# Entropy, energy and heat of forming a liquid surface

When the liquid–vapour area of a pure fluid grows reversibly at fixed temperature, volume and particle number, work is done on the fluid and, if the surface tension falls with temperature, heat flows into it. The function $\gamma(T)$, the surface tension along the coexistence line of liquid and vapour, fixes both. With a prime for $d/dT$ along that line, this tutorial derives, per unit area,

$$s^s=-\gamma',\qquad u^s=\gamma-T\gamma',\qquad c^s=-T\gamma'',$$

and the heat $-T\gamma'$ absorbed in isothermal extension at fixed volume and particle number.

## 1. Premises and conventions

1. A single component forms a liquid (l) and a vapour (g) in equilibrium at temperature $T$. Their number densities differ, $n_l\neq n_g$.
2. The interface is planar, with area $A$. Both phases extend far enough from it to reach their bulk properties. Gravity is absent.
3. The container walls contribute no energy, entropy or particle number of their own. The total volume is $V$ and the total number of molecules is $N$.
4. All changes are reversible. Heat $Q$ and work $W$ are positive when they enter the fluid.
5. The pressure $p(T)$, the chemical potential per molecule $\mu(T)$ and $\gamma(T)$ are twice differentiable along coexistence.

The surface tension is defined as the reversible work per added area at fixed $T$, $V$ and $N$. The Helmholtz energy $F=U-TS$ therefore obeys

$$dF=-S\,dT-p\,dV+\mu\,dN+\gamma\,dA. \tag{1}$$

## 2. The entropy of the whole system

Place $\lambda$ copies of the system side by side at the same temperature. Then $V$, $N$, $A$ and $F$ all grow by the factor $\lambda$:

$$F(T,\lambda V,\lambda N,\lambda A)=\lambda F(T,V,N,A).$$

Differentiating with respect to $\lambda$, setting $\lambda=1$ and reading the partial derivatives from (1) gives

$$F=-pV+\mu N+\gamma A. \tag{2}$$

Take the differential of (2) and subtract (1):

$$0=S\,dT-V\,dp+N\,d\mu+A\,d\gamma. \tag{3}$$

For two coexisting phases of one component, $T$ fixes $p$ and $\mu$. At constant $T$ we thus have $dp=d\mu=0$, and (3) gives $d\gamma=0$. So $\gamma$ is also a function of $T$ alone, and its derivative along coexistence is an ordinary derivative.

Dividing (3) by $dT$ along coexistence yields

$$S=p'V-\mu'N-\gamma'A. \tag{4}$$

The last term is proportional to area. To identify it as the surface entropy, we must state how the bulk share is subtracted.

## 3. Subtracting the bulk phases

Choose a dividing surface parallel to the interface. It splits the volume into $V_l$ and $V_g$, with $V_l+V_g=V$. Each side is assigned the bulk densities of its phase right up to the surface. What remains is the excess, here written per unit area:

$$\Gamma=\frac{N-n_lV_l-n_gV_g}{A},\qquad
s^s=\frac{S-s_lV_l-s_gV_g}{A},\qquad
u^s=\frac{U-u_lV_l-u_gV_g}{A}.$$

Here $s_\alpha$ and $u_\alpha$ are the entropy and energy per volume of bulk phase $\alpha$, where $\alpha$ is l or g.

The Gibbs–Duhem equation of a bulk phase is $dp=s_\alpha\,dT+n_\alpha\,d\mu$. Along coexistence it gives

$$s_\alpha=p'-n_\alpha\mu'. \tag{5}$$

Insert (4) and (5) into the definition of $s^s$:

$$A s^s=p'V-\mu'N-\gamma'A-p'(V_l+V_g)+\mu'(n_lV_l+n_gV_g).$$

The pressure terms cancel because $V_l+V_g=V$. The terms in $\mu'$ combine to $-\mu'\Gamma A$. Hence

$$s^s=-\gamma'-\Gamma\mu'. \tag{6}$$

This holds for any position of the dividing surface. The value of $s^s$ depends on that position through $\Gamma$, whereas $\gamma'$ does not.

## 4. The equimolar surface

The equimolar surface is the position at which $\Gamma=0$. Using $V_g=V-V_l$ in the definition of $\Gamma$, we find

$$V_l=\frac{N-n_gV}{n_l-n_g}. \tag{7}$$

The denominator is nonzero by premise 1. With $\Gamma=0$, equation (6) becomes

$$\boxed{s^s=-\frac{d\gamma}{dT}} \tag{8}$$

If the surface tension falls with temperature, the excess entropy is positive.

For the energy, combine $U=F+TS$ with (2):

$$U=TS-pV+\mu N+\gamma A.$$

The corresponding relation for each bulk phase is $u_\alpha=Ts_\alpha-p+\mu n_\alpha$. Subtracting $u_lV_l+u_gV_g$ and dividing by $A$ leaves

$$u^s=Ts^s+\mu\Gamma+\gamma.$$

At the equimolar surface the middle term vanishes. With (8),

$$\boxed{u^s=\gamma-T\frac{d\gamma}{dT}} \tag{9}$$

It follows that $\gamma=u^s-Ts^s$: at the equimolar surface, the surface tension is the excess Helmholtz energy per area. The surface energy $u^s$ exceeds $\gamma$ whenever $\gamma'<0$.

Equation (9) also has a graphical reading. The tangent to the curve $\gamma(T)$ at temperature $T$, extended to zero temperature, meets the axis at $\gamma-T\gamma'$. Its intercept is $u^s$, and its slope is $-s^s$.

## 5. The surface heat capacity

Define $c^s$ as the derivative of $u^s$ along coexistence, with the dividing surface kept equimolar. From (9),

$$c^s=\frac{du^s}{dT}=\gamma'-\gamma'-T\gamma'',$$

and therefore

$$\boxed{c^s=-T\frac{d^2\gamma}{dT^2}} \tag{10}$$

Differentiating (8) and multiplying by $T$ gives the same result, so $c^s=T\,ds^s/dT$.

To see what $c^s$ means for a closed vessel, insert (4) into the expression for $U$:

$$U=(Tp'-p)V+(\mu-T\mu')N+(\gamma-T\gamma')A.$$

Its temperature derivative at fixed $V$, $N$ and $A$ is the heat capacity

$$C=Tp''V-T\mu''N-T\gamma''A. \tag{11}$$

Thus $c^s$ is the amount by which this heat capacity grows per unit of added area. The bulk terms in (11) include the evaporation or condensation that accompanies heating at fixed volume.

## 6. Heat absorbed during isothermal extension

Let the area grow by $dA$ at constant $T$ and $N$, while allowing the volume to change by $dV$. Since $p'$, $\mu'$ and $\gamma'$ are constant at fixed temperature, (4) gives

$$\delta Q=T\,dS=Tp'\,dV-T\gamma'\,dA. \tag{12}$$

The first term is latent heat. To show this, divide (5) by $n_\alpha$ and subtract the liquid result from the vapour result:

$$\frac{s_g}{n_g}-\frac{s_l}{n_l}=p'\left(\frac1{n_g}-\frac1{n_l}\right).$$

If $dN_g$ molecules pass from bulk liquid to bulk vapour, the volume changes by $dV=(1/n_g-1/n_l)\,dN_g$. Therefore

$$Tp'\,dV=T\left(\frac{s_g}{n_g}-\frac{s_l}{n_l}\right)dN_g,$$

which is the latent heat per molecule times the number evaporated.

At fixed total volume this term is zero. Equation (7) then keeps $V_l$ and $V_g$ constant too, so no net evaporation occurs. The remaining heat belongs to the surface:

$$\boxed{\left(\frac{\delta Q}{dA}\right)_{T,V,N}=-T\frac{d\gamma}{dT}=Ts^s} \tag{13}$$

The work under the same conditions is $\delta W=\gamma\,dA$. Adding heat and work gives $dU=(\gamma-T\gamma')\,dA=u^s\,dA$, in agreement with (9).

## 7. A closed cycle as a check

Take the fluid around a cycle at fixed $V$ and $N$, between temperatures $T_a$ and $T_b$ and between areas $A$ and $A+\Delta A$:

1. Extend the surface at $T_a$. The heat is $-T_a\gamma'(T_a)\,\Delta A$.
2. Change the temperature to $T_b$ at the larger area.
3. Contract the surface at $T_b$. The heat is $+T_b\gamma'(T_b)\,\Delta A$.
4. Return to $T_a$ at the smaller area.

In steps 2 and 4 the bulk terms of (11) cancel, leaving $\Delta A\int_{T_a}^{T_b}c^s\,dT$. Integration by parts gives

$$\int_{T_a}^{T_b}(-T\gamma'')\,dT=-T_b\gamma'(T_b)+T_a\gamma'(T_a)+\gamma(T_b)-\gamma(T_a).$$

The total heat is therefore $[\gamma(T_b)-\gamma(T_a)]\,\Delta A$. The total work done on the fluid is $[\gamma(T_a)-\gamma(T_b)]\,\Delta A$, because work enters in step 1 and leaves in step 3. Their sum is zero, as the first law requires for a cycle.

## 8. Surface tension linear in temperature

Suppose that over some temperature interval

$$\gamma(T)=\gamma_1+k(T-T_1),$$

with constant $k$. Then $\gamma'=k$ and $\gamma''=0$, so

$$s^s=-k,\qquad u^s=\gamma_1-kT_1,\qquad c^s=0.$$

The surface energy is constant throughout the interval. Conversely, if $u^s$ is constant over an interval of positive temperatures, (10) requires $\gamma''=0$, and $\gamma$ is linear there.

The division of $u^s$ into work and heat still changes with temperature. For $k<0$, the work per area $\gamma$ falls on heating, and the heat per area $-Tk$ rises by the same amount.

## 9. Numerical illustration: a model rinse water

Consider a closed wafer-drying chamber containing a model of pure rinse water and its vapour. At 298 K, the assumed surface tension is 72 mN/m and its assumed slope along coexistence is −0.15 mN/(m K). The slope is also assumed constant up to 338 K. The results below belong to this model.

Equation (8) gives an excess entropy of 0.150 mJ/(m² K). Since 1 mN/m equals 1 mJ/m², the work, heat and energy per area follow directly:

| Temperature (K) | Work $\gamma$ (mJ/m²) | Heat $-T\gamma'$ (mJ/m²) | Energy $u^s$ (mJ/m²) |
|---:|---:|---:|---:|
| 298 | 72.0 | 44.7 | 116.7 |
| 338 | 66.0 | 50.7 | 116.7 |

At the lower temperature, heat supplies 38.3 % of the surface energy. At the higher temperature its share is 43.4 %, while the total is unchanged.

The plot below shows the work, heat and energy per area between 298 K and 338 K, with the slope of the surface tension held at −0.15 mN/(m K). The work falls on heating and the heat rises by the same amount, so their sum $u^s$ is a horizontal line. Work remains the larger share throughout this interval.

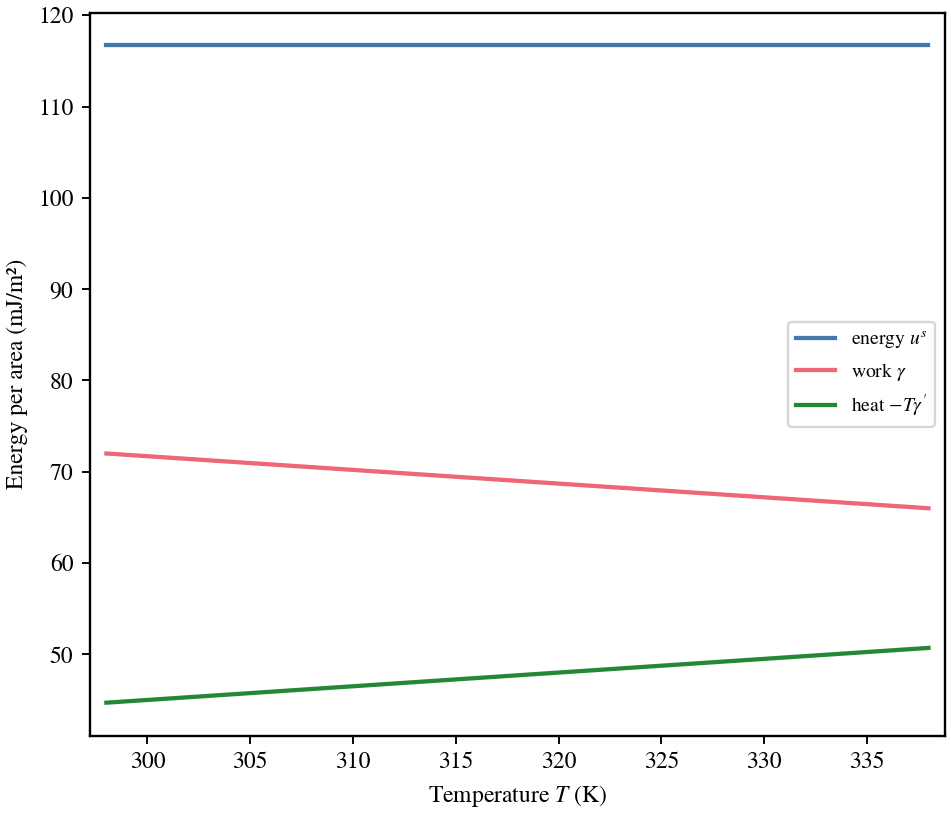

Now let the planar liquid–vapour area grow at 298 K by the area of one face of a wafer of diameter 300 mm, which is 0.0707 m². The total volume, the number of molecules and the areas of contact with solids stay fixed. The extension requires 5.09 mJ of work and absorbs 3.16 mJ of heat. The energy of the fluid rises by their sum, 8.25 mJ.